# Square-root energy law for planar dechannelling by a screw dislocation

A screw dislocation whose Burgers vector is normal to a set of crystal planes turns those planes into a spiral ramp. An ion channelled between the planes must follow the ramp as it passes the dislocation line. Let $E$ be the ion energy, $b$ the length of the Burgers vector and $F_{\max}$ the largest restoring force of the planar channel. The required force reaches $F_{\max}$ at the passing distance

$$
r_d=\sqrt{\frac{3\sqrt3}{8\pi}\,\frac{E\,b}{F_{\max}}}.
$$

The coefficient $3\sqrt3/(8\pi)$ equals 0.207. The derivation has three parts: the force balance that gives $r_d$, a scaling argument that gives the energy law for the loss itself, and a solvable channel in which ions passing within $r_d$ are shown to be lost.

## Premises and conventions

The $z$ axis is normal to the channelling planes. Primes denote derivatives with respect to $x$, the direction of travel.

1. **Crystal.** The crystal is an infinite, isotropic, linearly elastic medium with one straight screw dislocation. Its line and its Burgers vector both lie along $z$.
2. **Ion path.** The ion is non-relativistic, with mass $M$, speed $v$ and constant energy $E=Mv^2/2$. Seen along $z$, its path is the straight line $x=vt_{\rm time}$, $y=r$, where $r>0$ is the passing distance.
3. **Channel force.** The planes act on the ion through a force along $z$. This force depends on the distance $\zeta$ from the local mid-plane of the channel, and not on $E$. The function $F(\zeta)$ is continuous, odd and restoring, so that $F$ is negative for positive $\zeta$.
4. **Loss.** The channel has a usable half-width $\zeta_c$. An ion is lost when $|\zeta|$ reaches $\zeta_c$. The maximum of $|F|$ for $|\zeta|\le\zeta_c$ is $F_{\max}$.
5. **Entry.** Far upstream the ion moves along the mid-plane: $\zeta\to0$ and $\zeta'\to0$ as $x\to-\infty$.

## Step 1: the shape of the bent planes

The displacement of a screw dislocation has a single component, $u$ along $z$, which does not depend on $z$. Elastic equilibrium then reduces to Laplace's equation,

$$
\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}=0,
$$

and one circuit around the line must change $u$ by $b$ in magnitude. The polar angle around the line satisfies Laplace's equation and changes by $2\pi$ per circuit. Multiplying it by $b/(2\pi)$ therefore meets both requirements. With the zero of $u$ placed at $x=0$, and for one of the two senses of the screw, the displacement on the side $y>0$ is

$$
u(x,y)=\frac{b}{2\pi}\arctan\frac{x}{y}.
$$

Along the ion path $y=r$ the mid-plane of the channel thus has the height

$$
u(x)=\frac{b}{2\pi}\arctan\frac{x}{r}.
$$

From far upstream to far downstream the arctangent changes by $\pi$, so the channel rises by $b/2$.

The opposite sense of the screw, or a passage on the other side of the line, replaces $u$ by $-u$ up to a constant. Since $F$ is odd, this replaces $\zeta$ by $-\zeta$ and leaves the loss condition unchanged. One calculation covers both sides.

## Step 2: slope and curvature

The first derivative is the slope of the channel,

$$
u'(x)=\frac{b}{2\pi}\,\frac{r}{x^2+r^2},
$$

with the maximum $b/(2\pi r)$ at $x=0$. A second differentiation gives

$$
u''(x)=-\frac{b}{\pi}\,\frac{r\,x}{(x^2+r^2)^2}.
$$

With the dimensionless coordinate $t=x/r$ this becomes

$$
u''=-\frac{b}{\pi r^2}\,g(t),\qquad g(t)=\frac{t}{(1+t^2)^2}.
$$

The extremum of $g$ follows from

$$
g'(t)=\frac{1-3t^2}{(1+t^2)^3}=0,
$$

where the prime on $g$ denotes the derivative with respect to $t$. For positive $t$ the derivative changes from positive to negative at $t=1/\sqrt3$, so this is the maximum. There $1+t^2=4/3$, and

$$
g_{\max}=\frac{1}{\sqrt3}\cdot\frac{9}{16}=\frac{3\sqrt3}{16}.
$$

Since $g$ is odd, the same magnitude occurs at $t=-1/\sqrt3$. Hence

$$
|u''|_{\max}=\frac{3\sqrt3}{16\pi}\,\frac{b}{r^2}.
$$

The bending is strongest a distance $r/\sqrt3$ before and after the point of closest approach. At closest approach itself the slope is largest and $u''$ vanishes.

## Step 3: motion relative to the bent channel

Let $z(x)$ be the height of the ion. Newton's law is

$$
M\frac{d^2z}{dt_{\rm time}^2}=F(z-u).
$$

Because $x=vt_{\rm time}$, two time derivatives equal $v^2$ times two derivatives in $x$. The prefactor is $Mv^2=2E$, so

$$
2E\,z''=F(z-u).
$$

Substituting $z=u+\zeta$ gives the equation in the frame of the channel:

$$
2E\,\zeta''=F(\zeta)-2E\,u''(x).
$$

The last term is the centrifugal force of the bent channel. To follow the channel at constant $\zeta$, the ion needs

$$
F(\zeta)=2E\,u''(x).
$$

## Step 4: the force-balance radius

On the interval $|\zeta|\le\zeta_c$ the continuous odd function $F$ takes every value between $-F_{\max}$ and $F_{\max}$, by the intermediate value theorem. It takes no value outside that range. A balance position therefore exists at a given $x$ if and only if

$$
2E\,|u''(x)|\le F_{\max}.
$$

For a balance position to exist along the whole path, the condition must hold at the largest curvature:

$$
2E\cdot\frac{3\sqrt3}{16\pi}\,\frac{b}{r^2}\le F_{\max}.
$$

Solving for $r$ gives $r\ge r_d$ with

$$
r_d^2=\frac{3\sqrt3}{8\pi}\,\frac{E\,b}{F_{\max}}.
$$

This is the stated radius. The factor 2 from $Mv^2=2E$ turns the 16 of the curvature into an 8.

For $r<r_d$ there are two stretches of the path, around $x=\pm r/\sqrt3$, on which the channel cannot supply the force that the bend demands. Each stretch has a finite length. Whether the ion reaches $\zeta_c$ depends on its motion during and after the passage, so loss has to be examined with the full equation of Step 3.

## Step 5: why the loss radius grows as the square root of energy

Write the equation of motion in terms of $t=x/r$. Two derivatives in $x$ equal $1/r^2$ times two derivatives in $t$, so

$$
\frac{2E}{r^2}\,\frac{d^2\zeta}{dt^2}=F(\zeta)+\frac{2E}{r^2}\,\frac{b}{\pi}\,g(t).
$$

Energy and passing distance enter through the single combination

$$
\Lambda=\frac{2E}{r^2}.
$$

The entry condition, $\zeta\to0$ and $d\zeta/dt\to0$ as $t\to-\infty$, contains neither $E$ nor $r$. The loss condition $|\zeta|=\zeta_c$ contains neither of them. For a given channel and a given $b$, the value of $\Lambda$ thus decides whether the ion is lost.

Let $\Lambda_L$ be the lower limit of the values of $\Lambda$ that lead to loss, and suppose that it is positive. The largest passing distance at which loss occurs is then bounded by

$$
r_L=\sqrt{\frac{2E}{\Lambda_L}}\propto\sqrt E .
$$

This conclusion uses no particular form of $F(\zeta)$. The force-balance radius belongs to the same family, with

$$
\Lambda_d=\frac{2E}{r_d^2}=\frac{16\pi}{3\sqrt3}\,\frac{F_{\max}}{b}.
$$

The ratio $r_L/r_d$ is therefore independent of energy. By the symmetry noted in Step 1, each radius applies on both sides of the line. The widths $2r_d$ and $2r_L$ both grow as $\sqrt E$: four times the energy gives twice the width.

## Step 6: proof of loss in a harmonic channel

Take a linear restoring force up to the edge of the channel:

$$
F(\zeta)=-k\zeta,\qquad |\zeta|\le\zeta_c,\qquad F_{\max}=k\zeta_c .
$$

With $\kappa^2=k/(2E)$ the equation of motion is

$$
\zeta''+\kappa^2\zeta=-u''(x).
$$

An undisturbed ion oscillates with the wavelength $2\pi/\kappa$. The solution that vanishes far upstream is

$$
\zeta(x)=-\frac1\kappa\int_{-\infty}^{x}\sin[\kappa(x-x_1)]\,u''(x_1)\,dx_1 .
$$

**Oscillation after the passage.** For large $x$ the upper limit may be moved to infinity, because $u''$ is absolutely integrable and the remaining tail tends to zero. Expand the sine of the difference. The part with $\cos\kappa x_1$ vanishes, since $u''$ is odd. What remains is

$$
\zeta(x)\to\frac{\cos\kappa x}{\kappa}\int_{-\infty}^{\infty}\sin(\kappa x_1)\,u''(x_1)\,dx_1 .
$$

Integration by parts, with $u'\to0$ at both ends, gives

$$
\int_{-\infty}^{\infty}\sin(\kappa x_1)\,u''\,dx_1
=-\kappa\,\frac{b}{2\pi}\int_{-\infty}^{\infty}\frac{r\cos\kappa x_1}{x_1^2+r^2}\,dx_1
=-\frac{\kappa b}{2}\,e^{-\kappa r},
$$

where the last integral equals $\pi e^{-\kappa r}$. The ion is left oscillating about the new mid-plane:

$$
\zeta(x)\to-\frac b2\,e^{-\kappa r}\cos\kappa x .
$$

If the amplitude $(b/2)e^{-\kappa r}$ exceeds $\zeta_c$, the linear solution must cross $|\zeta|=\zeta_c$ somewhere. Up to its first crossing the linear force law applies, so the ion is lost there. For $b>2\zeta_c$, loss is thus certain for

$$
r<r_A=\frac1\kappa\ln\frac{b}{2\zeta_c}.
$$

**A distance beyond which no loss occurs.** The sine in the solution never exceeds 1 in magnitude. The slope $u'$ rises from zero to $b/(2\pi r)$ and returns to zero, so the integral of $|u''|$ over the path is $b/(\pi r)$. Therefore

$$
|\zeta(x)|\le\frac{b}{\pi\kappa r},
$$

and the ion survives for

$$
r>r_B=\frac{b}{\pi\kappa\zeta_c}.
$$

The loss radius is bracketed by $r_A\le r_L\le r_B$. Since $1/\kappa=\sqrt{2E/k}$, both bounds grow as $\sqrt E$, as Step 5 requires.

**Comparison with $r_d$.** Insert $F_{\max}=k\zeta_c$ into the force-balance result and multiply by $\kappa$:

$$
\kappa r_d=c\sqrt s,\qquad c=\sqrt{\frac{3\sqrt3}{16\pi}},\qquad s=\frac{b}{\zeta_c}.
$$

In the same notation, $\kappa r_A=\ln(s/2)$. All ions with $r<r_d$ are lost if $h(s)=\ln(s/2)-c\sqrt s$ is positive.

For {110} planes of a zinc-blende crystal with cubic lattice parameter $a$, the plane spacing is $d=a/(2\sqrt2)$. The lattice vector $\frac a2\langle110\rangle$ normal to the planes has the length $b=a/\sqrt2=2d$. A usable half-width smaller than $d/2=b/4$ means $s>4$. At $s=4$,

$$
h(4)=\ln2-2c,
$$

which evaluates to 0.0501 and is positive. The derivative

$$
\frac{dh}{ds}=\frac1s-\frac{c}{2\sqrt s}
$$

is positive for $s<4/c^2=64\pi/(3\sqrt3)$, a limit equal to 38.7. Hence $h(s)>0$ throughout $4\le s\le4/c^2$, and $r_d<r_A$ there.

Within this range of half-widths, every ion that enters along the mid-plane and passes within $r_d$ is lost. The width $2r_d$ is then a lower bound on the full loss width $2r_L$, and both follow the square-root law.

## Numerical illustration: 4 MeV He ions in {110} planes

A model zinc-blende crystal with a harmonic {110} channel stands in for GaAs. The ion energy is 4 MeV. The assumed parameters are a Burgers vector of 4 Å, a usable half-width of 0.8 Å and a maximum restoring force of 100 eV/Å. The results belong to this model.

The force-balance radius is

$$
r_d=\sqrt{\frac{3\sqrt3}{8\pi}\,\frac{E\,b}{F_{\max}}},
$$

which gives 18.2 nm and a width $2r_d$ of 36.4 nm. The remaining quantities follow from $\kappa=\sqrt{F_{\max}/(2E\zeta_c)}$:

| Quantity | Value |
|---|---|
| Oscillation wavelength $2\pi/\kappa$ | 159 nm |
| Largest channel slope at $r=r_d$, $b/(2\pi r_d)$ | 3.50 mrad |
| Amplitude left after passage at $r=r_d$ | 0.975 Å |
| Loss certain below $r_A$ | 23.2 nm |
| No loss above $r_B$ | 40.3 nm |

The amplitude left at $r=r_d$ exceeds the usable half-width, so an ion passing at the force-balance radius is lost. Here $s=b/\zeta_c$ equals 5, inside the range of Step 6, and the same holds for every smaller passing distance. At 16 MeV, with the channel unchanged, $r_d$ becomes 36.4 nm, twice its former value.

The ion energy $E$ is varied up to 16 MeV in the plot of $r_d$, $r_A$ and $r_B$, with $b$ = 4 Å, $\zeta_c$ = 0.8 Å and $F_{\max}$ = 100 eV/Å held fixed. All three distances grow as $\sqrt E$, and $r_d$ stays below $r_A$, in the region of certain loss. The loss radius $r_L$ lies between the curves for $r_A$ and $r_B$.

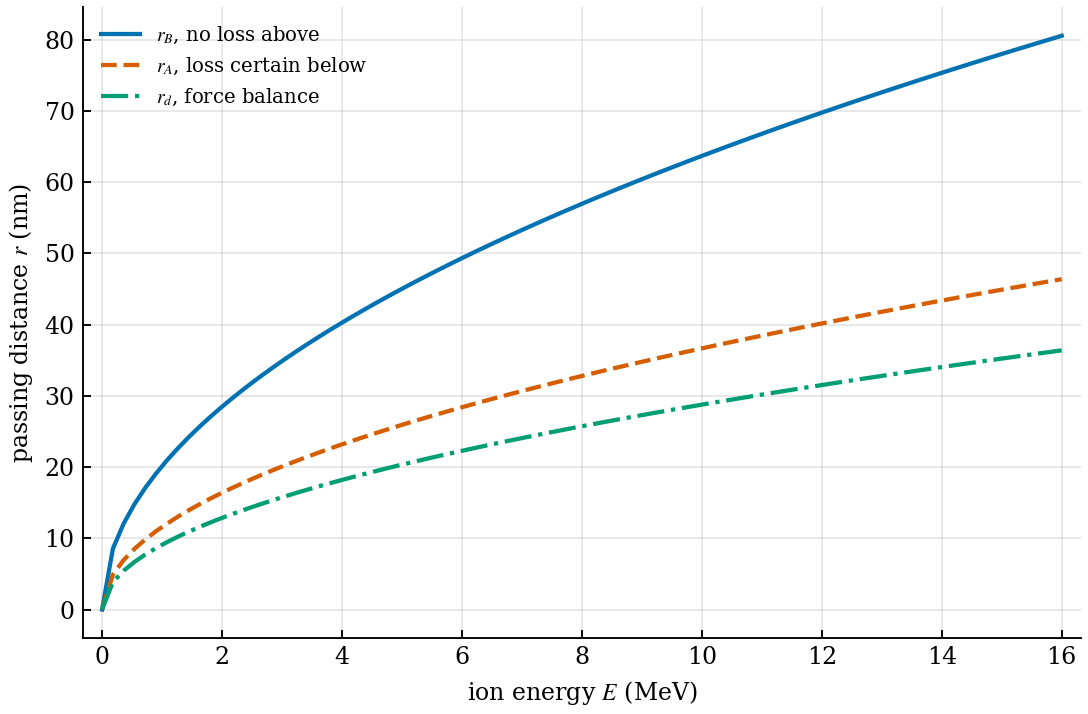

